# Appendix: Response of the capacitive turn-on loss in a SiC totem-pole leg

## A.1 Question

A totem-pole rectifier leg contains two identical SiC MOSFETs on a constant bus of $V=$ 400 V. The lower device S1 turns on hard while the upper device S2 has been freewheeling. From this baseline one condition is changed at a time:

1. A slower gate drive stretches the voltage swing to twice its duration.
2. Both capacitance curves become flat, with the same charge at the bus voltage.
3. The bus is raised to 450 V.
4. A second identical MOSFET is paralleled (a) with S1 or (b) with S2.
5. The inductor first pulls the switch node down, so that S1 turns on from 300 V.

In which direction, and by how much, does the capacitive loss of one turn-on change?

## A.2 The baseline result

Let $v_1$ and $v_2$ be the drain-source voltages of S1 and S2, with $v_1+v_2=V$. Each device has a lossless, single-valued differential output capacitance $C(v)$, and

$$Q(v)=\int_0^v C(u)\,du,\qquad E(v)=\int_0^v u\,C(u)\,du .$$

At the bus voltage these are $Q_{oss}=Q(V)$ and $E_{oss}=E(V)$. Loop inductance, the freewheeling voltage drop and stored diode charge are set to zero, and the channel of S2 is off.

The load current $i_L$ flows into the switch node, and the body diode of S2 carries $i_D$ from the node to the bus. Current balance at the node gives the channel current of S1:

$$i_{ch}=i_L-i_D+\frac{dQ(v_2)}{dt}-\frac{dQ(v_1)}{dt}.$$

Multiplied by $v_1$ and integrated over time, the first two terms give the overlap loss. The last two give the capacitive loss $W$, the subject here. As $v_1$ falls from $V$ to 0, $v_2$ rises from 0 to $V$, so

$$W=\underbrace{\int_0^V v_1C(v_1)\,dv_1}_{E_{oss}}+\underbrace{\int_0^V (V-v_2)\,C(v_2)\,dv_2}_{Q_{oss}V-E_{oss}}=Q_{oss}V .$$

The first part is the energy S1 had stored. The second is dissipated in the channel of S1 while S2 is charged. The energy balance agrees: the bus supplies $Q_{oss}V$ to the capacitances, whose total stored energy is $E_{oss}$ both before and after.

## A.3 Predictions by reasoning

For changes 3 to 5, $C(v)$ is taken to fall with voltage and to be convex, as the model curve in A.4 is.

**Slower swing: no change.** The integrals for $W$ contain voltages and charges but no time. The overlap loss does contain time: at constant $i_L$ and with $i_D=0$, its part during the swing doubles.

**Flat curves: no change in the total.** $W$ depends on the curve through its end-point charge $Q_{oss}$, which is held fixed. The division between the two parts does move. Folding the integral about $V/2$ gives

$$Q_{oss}V-2E_{oss}=\int_0^{V/2}(V-2v)\,[C(v)-C(V-v)]\,dv .$$

This is positive for a falling $C(v)$, so S1's own part starts below one half. For a flat curve the integral vanishes and the parts are equal. The own part therefore rises, and the opposite part falls by the same amount.

**Higher bus: more loss, by a factor between $V'/V$ and $(V'/V)^2$.** Both factors of $Q(V)V$ grow with the bus voltage. Because $C$ falls, the charge grows less than in proportion to the voltage.

**Added device: more loss, and the position matters.** For unequal devices the derivation of A.2 gives

$$W=E_1(V)+Q_2(V)V-E_2(V).$$

A second device beside S1 adds $E_{oss}$. Beside S2 it adds $Q_{oss}V-E_{oss}$, which the folded integral shows to be larger. The capacitance of S2 is largest at small $v_2$, when $v_1$ is still near $V$ and each unit of charge crosses the channel at high voltage.

**Lower starting voltage: less loss, by more than a square law.** With S1 starting at $V_a$,

$$W_a=\int_0^{V_a} v\,g(v)\,dv,\qquad g(v)=C(v)+C(V-v).$$

A constant $g$ would give $W_a/W=(V_a/V)^2$. The actual $g$ is symmetric about $V/2$ and, by convexity, rises from there towards $V$. For $V_a\ge V/2$ the removed interval from $V_a$ to $V$ thus has a $v$-weighted mean of $g$ above that of the full swing. Its removal saves more than the square law predicts.

## A.4 Calculation

The model device has the depletion-type curve

$$C(v)=\frac{C_0}{\sqrt{1+v/v_b}},$$

with assumed parameters $C_0=$ 1500 pF and $v_b=$ 3 V. With $s=\sqrt{1+V/v_b}$, integration gives

$$Q_{oss}=2C_0v_b(s-1),\qquad E_{oss}=\tfrac23C_0v_b^2(s-1)^2(s+2).$$

Since $V=v_b(s^2-1)$, the own part of the loss is the fraction

$$\frac{E_{oss}}{Q_{oss}V}=\frac{s+2}{3(s+1)} .$$

At baseline, $Q_{oss}=$ 95.3 nC and $W=$ 38.1 µJ. Of this, 13.7 µJ comes from S1's own capacitance and 24.4 µJ from charging S2.

**Changes 1 and 2.** The total stays at 38.1 µJ. With flat curves each part is $Q_{oss}V/2=$ 19.1 µJ, so 5.34 µJ moves from the opposite part to the own part.

**Change 3.** The local exponent of the loss is

$$\frac{d\ln W}{d\ln V}=1+\frac{V\,C(V)}{Q(V)}=\frac32+\frac1{2s},$$

which equals 1.54 at the baseline. For the finite step, $Q(V')V'$ gives a loss ratio of 1.199. It lies between the predicted bounds $V'/V=$ 1.125 and $(V'/V)^2=$ 1.266.

**Change 4.** The new losses are $Q_{oss}V+E_{oss}$ in case (a) and $2Q_{oss}V-E_{oss}$ in case (b).

**Change 5.** S2 starts at $V-V_a$, and splitting the integral for $W_a$ gives

$$W_a=E(V_a)+V\,[Q(V)-Q(V-V_a)]-[E(V)-E(V-V_a)].$$

The ratio $W_a/W$ is 0.458, below the square-law value 0.562.

The loss climbs ever more steeply as $V_a$ approaches the bus voltage, and from $V/2$ upwards it stays below the square law until the two meet at $V_a=V$. Most of the late rise comes from charging S2, whose part overtakes S1's own part only just above 300 V. Plotted are $W_a$, its two parts and the square law against the starting voltage, for the model device with $C_0=$ 1500 pF and $v_b=$ 3 V on the 400 V bus.

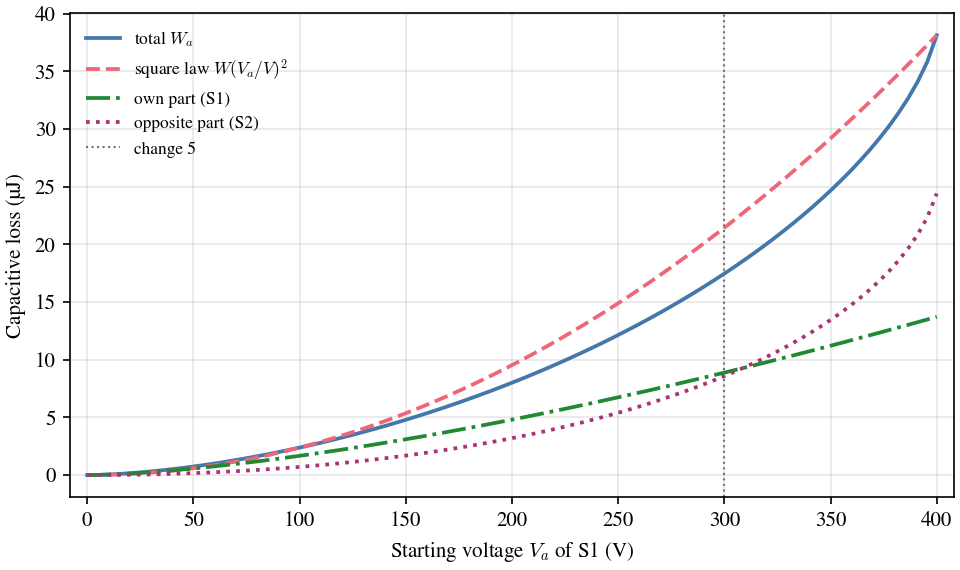

| Change | Predicted sign | New loss (µJ) | Relative change |
|---|---|---|---|
| 1. Swing twice as long | 0 | 38.1 | 0 |
| 2. Flat curves, same charge | 0 | 38.1 | 0 |
| 3. Bus at 450 V | + | 45.7 | +19.9 % |
| 4a. Second device beside S1 | + | 51.8 | +36.0 % |
| 4b. Second device beside S2 | + | 62.5 | +64.0 % |
| 5. Start at 300 V | − | 17.5 | −54.2 % |

The values are those of the model device. The two increases under change 4 add up to $Q_{oss}V$ for any curve that meets the premises of A.2. If the roles of S1 and S2 alternate between half-cycles of the line, with equally many hard turn-ons in each, one added device therefore raises the mean capacitive loss by $Q_{oss}V/2$, whichever position it occupies.